Appendix A. Edge cooling and oxide thinning under uniform lamp heating

A.1 Model and conventions

A silicon wafer of diameter 300 mm and thickness d = 0.775 mm is oxidised at T₀ = 900 °C (1173.15 K). The model rests on these premises.

• The state is steady and axisymmetric, and the temperature T(r) is uniform across the thickness. The wafer radius is R.
• The lamps deposit a uniform power q per unit wafer area, counted over both faces together, and none on the rim.
• Heat leaves by radiation alone. The surroundings are cold and return none of it.
• The total emissivities are independent of temperature and have assumed values ε = 0.2 for each face and ε_r = 0.2 for the rim.
• The thermal conductivity follows an assumed power law, K(T) = K_ref (T_ref/T)^p, with assumed exponent p = 1.2. The compiled silicon value K_ref = 130 W/(m K) (Ioffe Institute) is listed without a temperature; the model assigns it to an assumed room temperature T_ref = 300 K.
• The oxide grows in the linear regime from a bare surface, for the same time and at the same oxidant pressure everywhere. Its rate constant is proportional to exp(−E/(k_B T)), with assumed activation energy E = 2 eV.

Absolute temperatures enter all radiation and rate laws. The temperature deviation is θ(r) = T(r) − T₀, so cooling means θ < 0. The lamp power is set to q = 2εσT₀⁴, which makes T₀ the temperature of a wafer without rim loss. The oxide thickness at T₀ is x₀ = 10 nm, and the thinning is the positive fraction −δx/x₀. All results are of first order in ε_r. Two abbreviations are used:

F = ε_r σT₀⁴ (rim loss per unit rim area),
g = 8εσT₀³ (change of the loss from both faces per unit wafer area and per kelvin).

A.2 Wrong attempt: room-temperature conductivity in a hot wafer

This derivation is wrong and its numerical answer must not be used.

The attempt balances lateral conduction against the change in face radiation,

K d (1/r) d/dr(r dθ/dr) = gθ,

and sets the conducted flux at the rim equal to the rim loss, −K θ′(R) = F. It then inserts

K = K_ref = 130 W/(m K).

With m² = g/(K_ref d), the solution regular at the centre is

θ(r) = −[F/(K_ref m)] I₀(mr)/I₁(mR),

where I₀ and I₁ are modified Bessel functions. The length 1/m comes out as 26.2 mm and the edge deviation as θ(R) = −4.77 K. Multiplication by E/(k_B T₀²) gives an edge thinning of 8.05 %. This is the wrong answer.

A.3 The symptom

The heat radiated by the rim has to arrive there by conduction through silicon at the wafer temperature. To first order in ε_r, the conductivity in that flux is K(T₀). The model law gives

K(T₀) = K_ref (T_ref/T₀)^p = 25.3 W/(m K).

The attempted profile has the rim gradient θ′(R) = −F/K_ref. The flux it can deliver is therefore

−K(T₀) θ′(R) = F K(T₀)/K_ref = 4180 W/m²,

whereas the rim radiates F = 2.15 × 10⁴ W/m². The supply covers 19.5 % of the loss, so the attempted profile cannot be steady.

A check of the total power that keeps K_ref throughout does not reveal this. Integrating the attempted heat balance over the disc gives

2πR d K θ′(R) = g ∫₀ᴿ θ 2πr dr.

With Kθ′(R) = −F, the area mean of θ is

⟨θ⟩ = −2dF/(gR) = −ε_r d T₀/(4εR) = −1.52 K.

The conductivity has cancelled. The mean cooling is thus correct even when the profile is wrong.

A.4 The faulty line

The faulty line is K = K_ref. It combines a conductivity assigned to T_ref with radiation terms evaluated at T₀. The differential equation, the rim condition and the Bessel solution keep their form; the conductivity in them must be K(T₀).

A.5 Mended derivation

Step 1: heat balance. For a ring of the wafer, per unit area,

d (1/r) d/dr[r K(T) dT/dr] + q − 2εσT⁴ = 0.

Without rim loss, T = T₀ solves this equation, so θ is of first order in ε_r. The expansion of the face loss is

2εσ(T₀ + θ)⁴ = 2εσT₀⁴ + 8εσT₀³θ + terms of order θ².

The constant term cancels q. In the conduction term, K(T) multiplies a gradient that is already of first order, so K(T) is replaced by K(T₀). Hence

(1/r) d/dr(r dθ/dr) = m²θ,  m² = 8εσT₀³/[K(T₀) d].

The factor 8 is the product of two faces and the 4 from differentiating T⁴.

Step 2: rim condition. The outward conducted flux equals the rim radiation. The correction 4ε_r σT₀³θ to that radiation is of second order in ε_r, which leaves

−K(T₀) θ′(R) = ε_r σT₀⁴.

Step 3: solution. Regularity at r = 0 selects θ = A I₀(mr). Since dI₀(mr)/dr = m I₁(mr), the rim condition gives A = −ε_r σT₀⁴/[K(T₀) m I₁(mR)], and

θ(r) = −{ε_r σT₀⁴/[K(T₀) m]} I₀(mr)/I₁(mR).

Step 4: oxide thickness. At fixed time the thickness is proportional to exp(−E/(k_B T)). Its logarithmic derivative with respect to T is E/(k_B T²), so

δx(r)/x₀ = E θ(r)/(k_B T₀²).

For the model wafer, 1/m = 11.6 mm and θ(R) = −10.2 K. The sensitivity E/(k_B T₀²) is 1.69 % per kelvin, and the edge thinning is 17.2 %. If the Arrhenius factor is evaluated at T₀ + θ(R) without expansion, the same edge temperature gives a thinning of 16.0 %.

A.6 Size of the error

The first-order thinning at several distances from the rim is:

At the rim: attempt 8.05 %, mended 17.2 %.
At 10 mm: attempt 5.70 %, mended 7.53 %.
At 20 mm: attempt 4.05 %, mended 3.29 %.
At 40 mm: attempt 2.07 %, mended 0.637 %.

At the edge, the attempt finds 0.467 of the mended thinning. In thickness, the mended loss is 1.72 nm and the attempted loss 0.805 nm, so the slip hides 0.919 nm of thinning.

The ratio of the two edge results has two factors. Because K m is proportional to √K at fixed g and d, the first is √[K(T₀)/K_ref] = 0.441. The second is the quotient of the two values of I₀(mR)/I₁(mR), attempt over mended, and equals 1.06.

The error changes sign inside the wafer. Both profiles have the same area mean, so their difference, which is continuous and not identically zero, must change sign. The profiles cross 15.7 mm from the rim. At 10 mm the attempt still predicts too little thinning; at 20 mm and 40 mm it predicts too much. The room-temperature conductivity therefore makes the cooled edge band too shallow and too wide.

The first-order thinning −δx/x₀ is plotted against the distance from the rim for the mended solution and the wrong attempt, with T₀ = 900 °C, D = 300 mm, d = 0.775 mm, ε = 0.2, ε_r = 0.2 and E = 2 eV held fixed. The mended curve starts higher at the rim and falls more steeply, so that beyond the marked crossing it lies below the attempt.

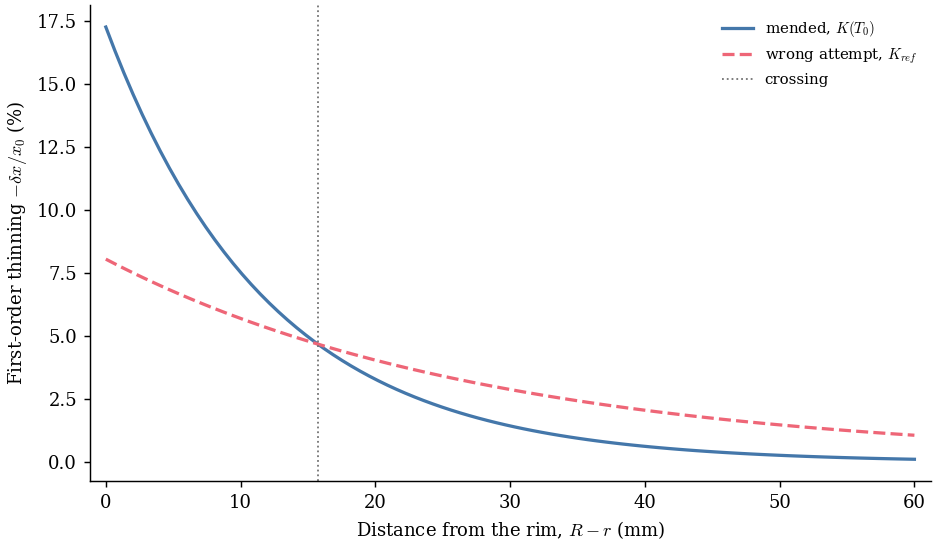

